**Fermion self-energy and specific heat at a Hertz–Millis critical point**

**1. Premises and conventions**

Units with ħ = k_B = 1 are used in Sections 1 to 5; both constants are restored in Section 6. Fermions have G⁻¹(k,iω) = iω − ξ_k − Σ(k,iω). A real one-component boson φ couples to them through gφψ†ψ. At the critical point its quadratic action is ½D⁻¹|φ|², with

D⁻¹(q,iΩ) = q² + γ|Ω|/q^(z−2),  γ > 0.  (1)

The absence of a constant term in (1) expresses criticality. Balancing the two terms gives |Ω| ~ q^z/γ, so z is the dynamical exponent. Two cases are treated:

• z = 3: order at zero wave vector, or a transverse gauge field. Every point of the Fermi surface couples to soft bosons.

• z = 2: order at a finite wave vector Q, with q measured from Q. The formulas for Σ then refer to hot spots (hot lines in d = 3), where k and k+Q both lie on the Fermi surface.

Interactions among the bosons are left out, g is constant near the Fermi points concerned, and Σ is taken at one loop and at zero temperature. The momentum cutoff Λ, used where an integral needs it, is small against the Fermi wave vector. The angular factor is K_d = (area of the unit sphere in d dimensions)/(2π)^d, so K₁ = 1/π, K₂ = 1/(2π) and K₃ = 1/(2π²).

**2. Reduction of the self-energy**

Integrating out φ gives the interaction −½g²D(ψ†ψ)(ψ†ψ). Its exchange contraction is

Σ(iω) = g² ∫dΩ/(2π) ∫d^dq/(2π)^d D(q,iΩ) G₀(k+q, iω+iΩ).  (2)

For z = 2 the intermediate momentum is k+Q+q. Let v be the velocity of the intermediate fermion, q∥ the component of q along it and q⊥ the d−1 other components. With the external fermion on the Fermi surface,

G₀ = 1/(iν − vq∥ − κq⊥²/2),  ν = ω + Ω,

where κ is the curvature coefficient of the band.

Scale frequencies by ω and momenta by (γω)^(1/z). Relative to the term vq∥, the term iν is then of order ω^(1−1/z) and the curvature term of order ω^(1/z). For z > 1 both vanish as ω → 0. What survives of iν is its sign:

1/(i0 sgn ν − vq∥) = −P[1/(vq∥)] − iπ sgn(ν) δ(vq∥).

The principal part P drops out because D is even in q∥. A frequency-independent real part of Σ is absorbed into the chemical potential. At leading order, therefore,

∫dq∥/(2π) D G₀ = −i sgn(ν) D(q⊥,iΩ)/(2v).  (3)

For z = 2 the integral without curvature is elementary. With E² = q⊥² + γ|Ω| it equals −i sgn(ν)/[2vE(E + |ν|/v)], which reduces to (3) for |ν| ≪ vE.

Define the local boson propagator B(Ω) = ∫d^(d−1)q⊥/(2π)^(d−1) D(q⊥,iΩ). It is even in Ω, so the contributions with |Ω| > ω cancel in pairs and ∫dΩ sgn(ω+Ω)B(Ω) = 2∫₀^ω dΩ B(Ω). For ω > 0 this gives

Σ(iω) = −i g²/(2πv) ∫₀^ω dΩ B(Ω),  (4)

and Σ(−iω) = −Σ(iω).

**3. The frequency laws**

From (1), for Ω > 0,

B(Ω) = K_(d−1) ∫₀^Λ dq q^(d+z−4)/(q^z + γΩ).

Scaling q by (γΩ)^(1/z) shows that B ∝ Ω^((d−3)/z) when the integral converges at both ends, that is for 3 − z < d < 3. Equation (4) then gives Σ ∝ ω^(1+(d−3)/z).

*Two dimensions.* With Λ → ∞, the standard integral ∫₀^∞ dx x^(p−1)/(1+x^z) = (π/z)/sin(πp/z), for 0 < p < z, is used at p = z − 1:

B(Ω) = (γΩ)^(−1/z)/[z sin(π/z)].

Integration over Ω yields

Σ(iω) = −i g² γ^(−1/z) ω^(1−1/z)/[2πv(z−1) sin(π/z)].  (5)

The two cases are

z = 3: Σ = −i g² ω^(2/3)/(2√3 πv γ^(1/3)),

z = 2, at a hot spot: Σ = −i g² ω^(1/2)/(2πv γ^(1/2)).

*Three dimensions.* The exponent (d−3)/z vanishes and the integral is logarithmic:

B(Ω) = (1/2π)∫₀^Λ dq q^(z−1)/(q^z+γΩ) = (1/(2πz)) ln(1 + Λ^z/(γΩ)).

For γω ≪ Λ^z, (4) gives

Σ(iω) = −i g² ω [ln(Λ^z/(γω)) + 1]/(4π²vz).  (6)

The coefficient of the logarithm is fixed by (1); the constant beside it depends on the form of the cutoff. The law ω ln(1/ω) holds over the whole Fermi surface for z = 3 and on hot lines for z = 2.

*Real frequencies.* Let Σ(iω) = −iλω^p with 0 < p < 1. The continuation iω → ω + i0 replaces the Matsubara frequency by −iω, so for ω > 0

Σ^R(ω) = −λω^p [sin(πp/2) + i cos(πp/2)].

For p = 2/3 the imaginary part is −λω^(2/3)/2. Since p < 1, the ratio |Im Σ^R|/ω diverges as ω → 0, and the fermion at the coupled points is not a sharply defined quasiparticle.

**4. Free energy of the damped boson**

The Gaussian free energy is ½T Σ_n ln D⁻¹, summed over q and Ω_n = 2πnT. For one wave vector, D⁻¹ is proportional to Γ + |Ω_n|, where Γ = q^z/γ. Differentiation with respect to Γ gives

∂f/∂Γ = ½T Σ_n 1/(Γ+|Ω_n|).

Insert the identities

1/(Γ+|Ω|) = (2/π)∫₀^∞ dε ε²/[(ε²+Γ²)(ε²+Ω²)],

T Σ_n 1/(ε²+Ω_n²) = coth(ε/2T)/(2ε).

With coth(ε/2T) = 1 + 2n(ε) and n(ε) = 1/(e^(ε/T) − 1), the thermal part is

∂f_th/∂Γ = (1/π)∫₀^∞ dε n(ε) ε/(ε²+Γ²).

A mode with Γ → ∞ has no thermal excitations, so f_th vanishes there. Integrating from Γ to ∞ and summing over q, the thermal free energy per volume is

F_th = −(K_d/π)∫₀^∞ dε n(ε) ∫₀^Λ dq q^(d−1) arctan(γε/q^z).  (7)

The specific heat per volume is C = −T ∂²F_th/∂T².

**5. The specific-heat laws**

*Case d < z.* The cutoff may be sent to infinity. Scaling q by (γε)^(1/z) and integrating by parts,

∫₀^∞ dx x^(d−1) arctan(x^(−z)) = (z/d)∫₀^∞ dx x^(d+z−1)/(1+x^(2z)) = π/[2d cos(πd/2z)].

With s = d/z and ∫₀^∞ dε ε^s n(ε) = Γ(1+s) ζ(1+s) T^(1+s), where Γ(…) is here the gamma function,

F_th = −A T^(1+s),  A = K_d γ^s Γ(1+s) ζ(1+s)/[2d cos(πs/2)],

C = s(1+s) A T^s.  (8)

For d = 2 and z = 3, s = 2/3 and cos(πs/2) = 1/2, so

C = (5/(18π)) Γ(5/3) ζ(5/3) (γT)^(2/3).  (9)

*Case d = z.* With u = q^d and U = Λ^d the momentum integral is (1/d)∫₀^U du arctan(γε/u), where

∫₀^U du arctan(a/u) = U arctan(a/U) + (a/2) ln(1+U²/a²).

For a ≪ U the right-hand side tends to a[ln(U/a) + 1]. Since ∫₀^∞ dε ε n(ε) = π²T²/6,

F_th = −(πK_dγ/(6d)) T² [ln(Λ^d/(γT)) + constant],

C = (πK_dγ/(3d)) T [ln(Λ^d/(γT)) + constant′].  (10)

The prefactor of T ln(1/T) is γ/(18π) for d = z = 3 and γ/12 for d = z = 2.

*Case d = 3, z = 2.* Subtract the linear term of the arctangent and restore it:

∫₀^Λ dq q² arctan(γε/q²) = γεΛ − (γε)^(3/2) ∫₀^∞ dx [1 − x² arctan(1/x²)] + …

The omitted tail beyond Λ is of order ε³. Integration by parts turns the remaining integral into (2/3)∫₀^∞ dx/(1+x⁴) = π√2/6. Equation (7) then gives

C/T = γΛ/(6π) − a√T,  a = (5√2/(16π²)) Γ(5/2) ζ(5/2) γ^(3/2).  (11)

Adding the linear specific heat of the fermions to the first term gives C/T = γ₀ − a√T with a > 0.

The leading critical laws are

d = 2, z = 3: Σ ~ ω^(2/3), C ~ T^(2/3)

d = 3, z = 3: Σ ~ ω ln(1/ω), C ~ T ln(1/T)

d = 2, z = 2: Σ ~ ω^(1/2) at hot spots, C/T ~ ln(1/T)

d = 3, z = 2: Σ ~ ω ln(1/ω) on hot lines, C/T = γ₀ − a√T

**6. Composite fermions at filling 1/2 beside a gate**

*Model.* A spin-polarised two-dimensional electron layer of density n and zero thickness lies in GaAs at distance ℓ from a metal gate. The dielectric constant ε is the same on both sides of the layer. Each electron is attached to two flux quanta opposing the applied field, which cancels that field on average at B = 2hn/e. The resulting composite fermions have a parabolic band of mass m and k_F = √(4πn). They couple to a gauge field **a** by **p** → **p** − **a**, in Coulomb gauge.

*Stiffness.* A density fluctuation δρ produces a gauge flux b with |b| = 4πħ|δρ|. The image charge in the gate gives the interaction

V(q) = e²(1 − e^(−2qℓ))/(2εε₀q) → V₀ = e²ℓ/(εε₀) for qℓ ≪ 1.

The static energy density has three parts: ½V₀δρ² from the interaction, ½(2πħ²/m)δρ² from the compressibility of the spinless fermions, and ½b²/(24πm) from their Landau diamagnetism. A cross term δρ·b is forbidden by symmetry under b → −b about zero mean field. Eliminating δρ gives ½χb², with

χ = V₀/(16π²ħ²) + 1/(6πm).  (12)

Because b² = q²|a|² for the transverse component a, the static kernel is χq². It contains no constant term, so the gauge field is critical without tuning.

*Damping.* In a transverse field the linearised collisionless kinetic equation gives the current −Ka. With N = m/(2πħ²), θ the angle between velocity and q, and s = |Ω|/(v_F q),

K = N v_F² ⟨s² sin²θ/(s² + cos²θ)⟩ = N v_F² s[√(1+s²) − s].

For s ≪ 1 this is N v_F|Ω|/q = k_F|Ω|/(2πħq). The total kernel is therefore χ(q² + γ|Ω|/q), with

γ = k_F/(2πħχ).  (13)

This is (1) with z = 3 and d = 2. Soft fluctuations have q perpendicular to the fermion velocity, so the transverse vertex is v_F and g² = v_F²/χ. Restoring ħ in (5), with Σ an energy and ω a frequency,

|Σ(iω)| = (v_F/(2√3 πχ)) (ω²/γ)^(1/3).  (14)

Setting |Σ| = ħω and using (13) with v_F = ħk_F/m defines the energy

E* = ħ²k_F²/(12√3 π²χ²m³).  (15)

From (14), |Σ|/(ħω) = (E*/ħω)^(1/3), so the self-energy exceeds the bare frequency term below E*.

*Numbers.* The density is n = 10¹¹ cm⁻², the gate distance ℓ = 20 nm and the temperature T = 0.02 K. The composite-fermion mass is an assumed m = 0.7 mₑ. The dielectric constant is ε = 12.87, the compiled GaAs value at 300 K (Rakita 2019), which the model adopts at T. The results below are those of the model.

The field at filling 1/2 is 8.27 T, and k_F = 0.112 nm⁻¹. Equation (12) gives χm = 1.69, and (15) gives E* = 0.00234 meV.

At an excitation energy ħω = 0.001 meV, (14) gives |Σ(iω)| = 0.00133 meV, or 1.33 times ħω. On the real axis the decay term is −Im Σ^R = 6.64 × 10⁻⁴ meV.

For the specific heat, the thermal wave vector is q_T = (γk_BT/ħ)^(1/3) = 0.00551 nm⁻¹. It satisfies q_Tℓ = 0.110, and V(q_T)/V₀ = 0.897. Equation (9) becomes

C_crit/k_B = (5/(18π)) Γ(5/3) ζ(5/3) q_T² = 5.15 × 10⁸ cm⁻².

The free composite fermions contribute C₀/k_B = πmk_BT/(6ħ²) = 8.29 × 10⁸ cm⁻². The ratio C_crit/C₀ is 0.621 and varies as T^(−1/3). The two terms are equal at 0.00478 K, and below that temperature the T^(2/3) term of the model is the larger one.

The critical curve rises on cooling and crosses the horizontal line of the free composite fermions at 0.00478 K. Plotted are C_crit/(k_BT) and C₀/(k_BT) against temperature, with n = 10¹¹ cm⁻², ℓ = 20 nm, m = 0.7 mₑ and ε = 12.87 held fixed.

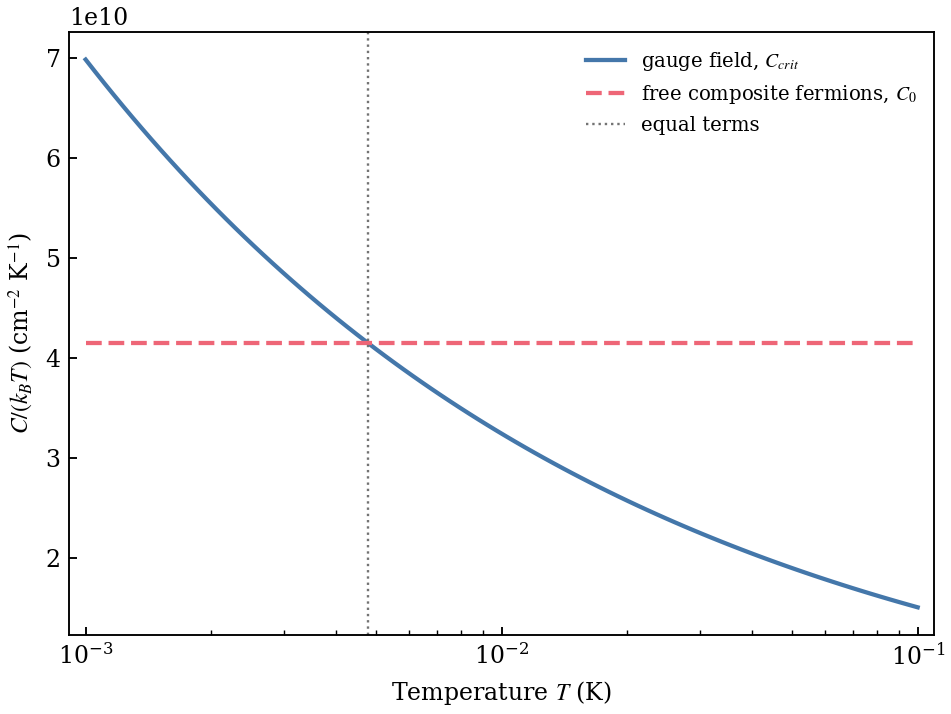

